The Löwdin–Shull functional of a two-electron singlet

Setting and statement

Two electrons move in the field of a fixed nucleus of charge Z. In atomic units, with energies in hartree and lengths in bohr, the nonrelativistic Hamiltonian is

H = h(1) + h(2) + 1/r₁₂,   h = −½∇² − Z/r.   (1)

The orbitals are confined to the span of a finite number M of real orthonormal functions χ_p. A singlet is the product of the antisymmetric spin function and a normalised spatial function with Ψ(r₁,r₂) = Ψ(r₂,r₁). We take Ψ real. Its one-particle density matrix per spin is

γ(r,r′) = ∫ Ψ(r,r₂) Ψ(r′,r₂) d³r₂ = Σ_k n_k φ_k(r) φ_k(r′).   (2)

The real orthonormal eigenfunctions φ_k are the natural orbitals. The occupations satisfy n_k ≥ 0 and Σ_k n_k = 1, so orbital k holds 2n_k electrons on average. Let m be the number of positive occupations, labelled k = 1, …, m.

For any real orthonormal orbitals we write h_pq for the matrix elements of h, and

⟨pq|st⟩ = ∫∫ φ_p(r₁) φ_q(r₂) (1/r₁₂) φ_s(r₁) φ_t(r₂) d³r₁ d³r₂.   (3)

The integral that moves a pair from natural orbital l to natural orbital k is

K_kl = ⟨kk|ll⟩ = ⟨kl|lk⟩.   (4)

The second equality holds because the orbitals are real, and it identifies K_kl with the exchange integral.

The energy functional is defined by a constrained search over the real singlets that yield a given γ:

E[γ] = min_(Ψ→γ) ⟨Ψ|H|Ψ⟩.   (5)

Every real singlet belongs to some γ, and the real matrix of H has real eigenvectors. Minimising E[γ] therefore gives the lowest singlet energy in the basis. We shall prove that, when the positive occupations are distinct,

E[γ] = 2 Σ_k n_k h_kk + min_(f_k = ±1) Σ_kl f_k f_l √(n_k n_l) K_kl.   (6)

This is the Löwdin–Shull functional. The double sum includes the terms k = l.

First derivation: diagonalising the wave function

Expand the spatial function in products of basis functions:

Ψ(r₁,r₂) = Σ_pq C_pq χ_p(r₁) χ_q(r₂).   (7)

The matrix C is real and symmetric, and normalisation reads Tr C² = 1. Inserting (7) in (2) and integrating over r₂ shows that the matrix of γ is CCᵀ = C². The search (5) thus runs over the real symmetric square roots of γ.

By the spectral theorem, C = O diag(c₁, …, c_M) Oᵀ with O real orthogonal and all c_k real. The functions φ_k = Σ_p χ_p O_pk are orthonormal, and in terms of them the double sum collapses:

Ψ(r₁,r₂) = Σ_k c_k φ_k(r₁) φ_k(r₂).   (8)

The same matrix O diagonalises C², with eigenvalues c_k². Hence the φ_k in (8) are natural orbitals and c_k = f_k √n_k, with f_k = ±1.

Now fix γ. Any real singlet that yields it has the form (8), built on eigenfunctions of γ. If the positive occupations are distinct, each occupied eigenfunction is fixed up to a sign, and that sign cancels in φ_k(r₁)φ_k(r₂). Empty orbitals do not appear. The remaining freedom is the choice of the f_k. Conversely, every choice gives a normalised real singlet with the prescribed γ. The search set therefore consists of 2^m functions, which form 2^(m−1) pairs differing by an overall sign.

It remains to evaluate the energy of (8). In the matrix element of h(1), the integral over r₂ gives δ_kl. The operator h(2) contributes equally, so

⟨Ψ|h(1) + h(2)|Ψ⟩ = 2 Σ_kl c_k c_l h_kl δ_kl = 2 Σ_k n_k h_kk.   (9)

For the interaction, the product φ_k φ_k in the bra and the product φ_l φ_l in the ket give ⟨kk|ll⟩:

⟨Ψ|1/r₁₂|Ψ⟩ = Σ_kl c_k c_l K_kl = Σ_kl f_k f_l √(n_k n_l) K_kl.   (10)

Expression (9) is the same for all members of the search set. Adding it to the minimum of (10) over the signs gives (6).

Second derivation: electron removal and pair probabilities

This route starts from γ and determines the two-particle density matrix, without diagonalising a wave function. Let a_kσ annihilate an electron of spin σ in natural orbital k, and let N_kσ = a†_kσ a_kσ. A singlet |Ψ⟩ contains one electron of each spin, and its invariance under spin rotations makes the two spin density matrices equal:

⟨a†_k↑ a_l↑⟩ = ⟨a†_k↓ a_l↓⟩ = n_k δ_kl.   (11)

If n_k = 0, the vector a_kσ|Ψ⟩ has zero norm, so empty orbitals drop out. For each occupied orbital define the removal state |u_k⟩ = a_k↑|Ψ⟩/√n_k. By (11),

⟨u_k|u_l⟩ = ⟨a†_k↑ a_l↑⟩/√(n_k n_l) = δ_kl.   (12)

Each |u_k⟩ is a state of one spin-down electron and lies in the m-dimensional space spanned by the occupied orbitals. These m orthonormal states are therefore a basis of that space. With |0⟩ the vacuum, the m × m matrix U_kl = ⟨0|a_l↓|u_k⟩ connects two orthonormal bases and is unitary. The non-negative numbers D_kl = |U_kl|² consequently sum to 1 along every row and every column.

The probability of finding the up electron in orbital k and the down electron in orbital l is

P_kl = ⟨N_k↑ N_l↓⟩ = |⟨0|a_l↓ a_k↑|Ψ⟩|² = n_k D_kl.   (13)

Since there is one up electron, summing over k gives ⟨N_l↓⟩:

Σ_k n_k D_kl = n_l.   (14)

Now expand the square in the following sum. Use the row sums of D for the first term, (14) for the cross term, and the column sums for the last:

Σ_kl D_kl (n_k − n_l)² = Σ_k n_k² − 2 Σ_l n_l² + Σ_l n_l² = 0.   (15)

No term on the left is negative, so each vanishes. For distinct occupations this forces D_kl = 0 whenever k ≠ l, and hence P_kl = n_k δ_kl. The two electrons occupy the same natural orbital with probability 1.

Next consider the interaction in second quantisation. Its same-spin terms annihilate a state with one electron of each spin. Its two opposite-spin terms are equal, because ⟨pq|st⟩ = ⟨qp|ts⟩, and together they cancel the usual prefactor ½. In the natural basis the energy is then

⟨H⟩ = 2 Σ_k n_k h_kk + Σ_pqst ⟨pq|st⟩ Γ_pq,st,
Γ_pq,st = ⟨a†_p↑ a†_q↓ a_t↓ a_s↑⟩,   (16)

where (11) has been used in the one-electron part. The element Γ_pq,st is the scalar product of the vectors a_q↓ a_p↑|Ψ⟩ and a_t↓ a_s↑|Ψ⟩, whose squared norms are P_pq and P_st. It vanishes unless p = q and s = t. The surviving elements are G_kl = ⟨b†_k b_l⟩, with the pair annihilator b_k = a_k↓ a_k↑, and their diagonal is G_kk = n_k.

Removing a pair from a two-electron state leaves a multiple of the vacuum. All the vectors b_k|Ψ⟩ are therefore parallel, and G has rank one. It follows that |G_kl|² = n_k n_l and G_kl = G_k1 G_1l/n₁. The numbers f_k = G_1k/√(n₁n_k) thus have modulus 1, and

G_kl = f_k* f_l √(n_k n_l).   (17)

For a real state G is real, so f_k = ±1. Every such choice is realised by the state Σ_k f_k √n_k b†_k|0⟩. This is a singlet, being a sum of closed shells. It satisfies (11), because moving one electron to another orbital breaks a pair and gives a state orthogonal to all closed shells. Inserting (17) in (16), with ⟨kk|ll⟩ = K_kl, and minimising over the signs gives (6) again.

Carrying out the sign search

By (4), K_kl is twice the Coulomb self-energy of the real distribution φ_k φ_l. The Fourier transform 4π/q² of the Coulomb kernel is positive, so K_kl ≥ 0. Put w_kl = √(n_k n_l) K_kl. For two occupied orbitals opposite signs give the minimum:

E[γ] = n₁(2h₁₁ + K₁₁) + n₂(2h₂₂ + K₂₂) − 2w₁₂.   (18)

For three orbitals, the products f₁f₂, f₁f₃ and f₂f₃ multiply to +1, so either none or two of them are negative. The minimum assigns the single positive product to the smallest weight:

E[γ] = Σ_k n_k(2h_kk + K_kk) − 2(w₁₂ + w₁₃ + w₂₃) + 4 min(w₁₂, w₁₃, w₂₃).   (19)

At fixed orbitals, the energy is also the quadratic form of the matrix A_kl = 2h_kk δ_kl + K_kl in the unit vector with components f_k √n_k. Minimising over occupations and signs together therefore yields the lowest eigenvalue of A.

H⁻ in a basis of s functions

Take Z = 1 and a model space of three s functions, p = 0, 1, 2:

χ_p = √(2ζ/4π) g_p(x)/r,   x = 2ζr,
g_p(x) = x L_p(x) exp(−x/2)/√((p + 1)(p + 2)).

Here L₀ = 1, L₁ = 3 − x and L₂ = 6 − 4x + x²/2 are the associated Laguerre polynomials of upper index 2. The assumed exponent is ζ = 0.6875. This is the value Z − 5/16 that minimises the energy ζ² − 2Zζ + 5ζ/8 of the single product χ₀χ₀. The angular average of 1/r₁₂ is 1/max(r₁,r₂), so the integrals over basis functions are

h_pq = ∫ [2ζ² g_p′ g_q′ − 2Zζ g_p g_q/x] dx,
⟨pq|st⟩ = 2ζ ∫∫ g_p(x) g_s(x) g_q(y) g_t(y)/max(x,y) dx dy,   (20)

with x and y running from 0 to ∞ and primes denoting d/dx.

Diagonalising H among the six symmetric products gives the lowest energy E₀ = -0.51244 hartree. The density matrix of this state has the following occupations, and its natural orbitals give the following integrals in hartree.

k | n_k | h_kk | K_k1 | K_k2 | K_k3
1 | 0.945160 | -0.43155 | 0.37790 | 0.11021 | 0.04019
2 | 0.054476 | -0.18416 | 0.11021 | 0.30918 | 0.07034
3 | 0.000364 | 0.20751 | 0.04019 | 0.07034 | 0.25920

Up to an overall sign, four real singlets share this γ. Their energies follow from (9) and (10).

f₁, f₂, f₃ | energy in hartree
+, +, + | -0.40943
+, +, − | -0.41367
+, −, + | -0.51071
+, −, − | -0.51244

The smallest weight is w₂₃, so (19) selects the last line, which reproduces E₀. A hydrogen atom and a distant electron at rest have energy −1/2 hartree. The model's detachment energy is therefore 0.339 eV, and by the variational principle this is a lower bound on the detachment energy for the Hamiltonian (1).

The first natural orbital alone gives A₁₁ = -0.48519 hartree, above the threshold. The leading 2 × 2 block of A has the lowest eigenvalue -0.51201 hartree, below it. Two natural s orbitals with opposite signs thus suffice to bind H⁻.

The plot below shows the energy for both sign choices as a function of n₂, with the first two natural orbitals held fixed, n₁ = 1 − n₂ and n₃ = 0. The cost of occupying the second orbital is linear in n₂, whereas the pair term ±2w₁₂ initially grows as √n₂, so with opposite signs the energy (18) falls below the threshold of −1/2 hartree and reaches its minimum of -0.51201 hartree at n₂ = 0.0559. With equal signs, or without the pair term, the energy stays above the threshold.

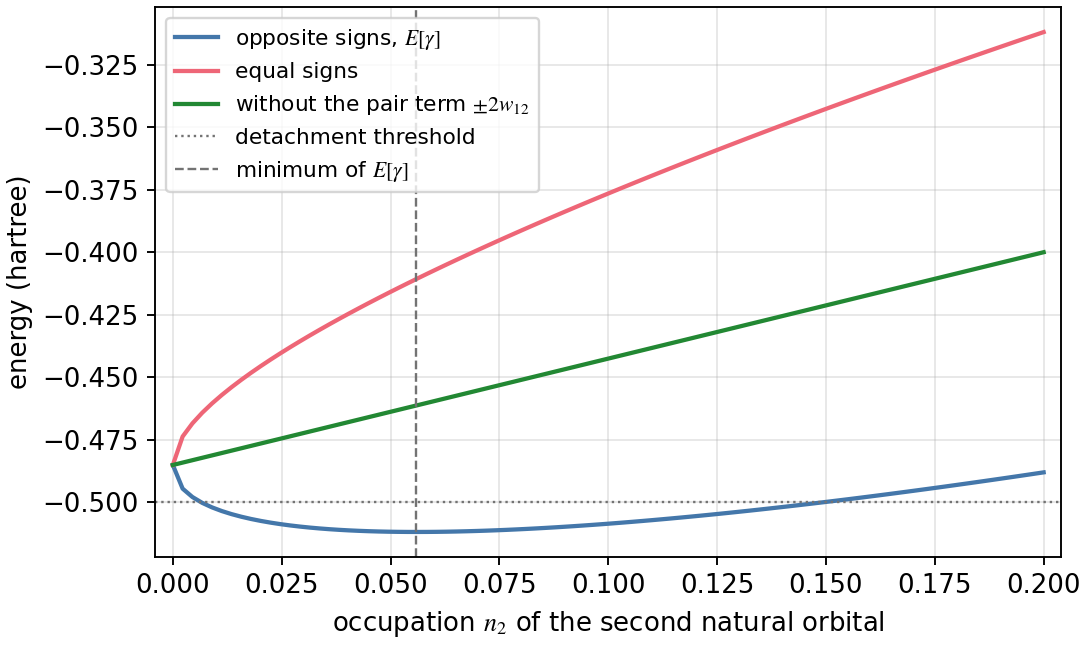

What each route assumes

Both routes use a pure two-electron state, a finite orbital space and a real, spin-independent Hamiltonian that is symmetric in the electrons. Neither uses the form of h or the restriction to s functions. The Coulomb form of the interaction entered afterwards, through K_kl ≥ 0 in (18) and (19).

The first route uses the particle number, the singlet symmetry and reality at the outset. They make the coefficients a matrix, make it symmetric and make it real. The diagonal form (8) then follows for any occupations, and distinctness is needed just to list the search set. For n₁ = n₂ = 1/2, all the functions

Ψ_θ = [cos 2θ (φ₁φ₁ − φ₂φ₂) + sin 2θ (φ₁φ₂ + φ₂φ₁)]/√2

have the same γ. Each has the form (8) with opposite signs, in orbitals rotated through θ. With the first two H⁻ orbitals, their interaction energy is 0.233 hartree at θ = 0 and 0.444 hartree at θ = π/4. For degenerate occupations, the minimum in (6) must therefore extend over the real orthonormal bases of each degenerate eigenspace as well as over the signs.

The second route uses the particle number through the facts that removing one electron leaves a one-electron state and removing two leaves the vacuum. In place of the singlet symmetry it needs one electron of each spin and the equality (11). With distinct occupations, the singlet character then follows from the pairing. Distinctness is essential to that step: the triplet with zero spin projection and spatial function (φ₁φ₂ − φ₂φ₁)/√2 satisfies (11) with n₁ = n₂ = 1/2, yet it has P₁₂ = 1/2.

Reality of the state enters the second route after (17). That route therefore also shows that, for complex states with the same real γ, the signs become phases. This can lower the functional. Keep the three H⁻ orbitals and choose n₁ : n₂ : n₃ = K₂₃² : K₁₃² : K₁₂², which gives the distinct occupations 0.264, 0.0863 and 0.649. All three weights then equal w = 0.0167 hartree. The best signs give an off-diagonal interaction energy of −2w, whereas the phases 1, exp(2πi/3) and exp(4πi/3) give 6w cos(2π/3) = −3w. The restriction to real Ψ in (5) is thus a premise of (6). It leaves the minimum over γ unchanged, because H is real and any nonzero real or imaginary part of a lowest singlet is a singlet of the same energy.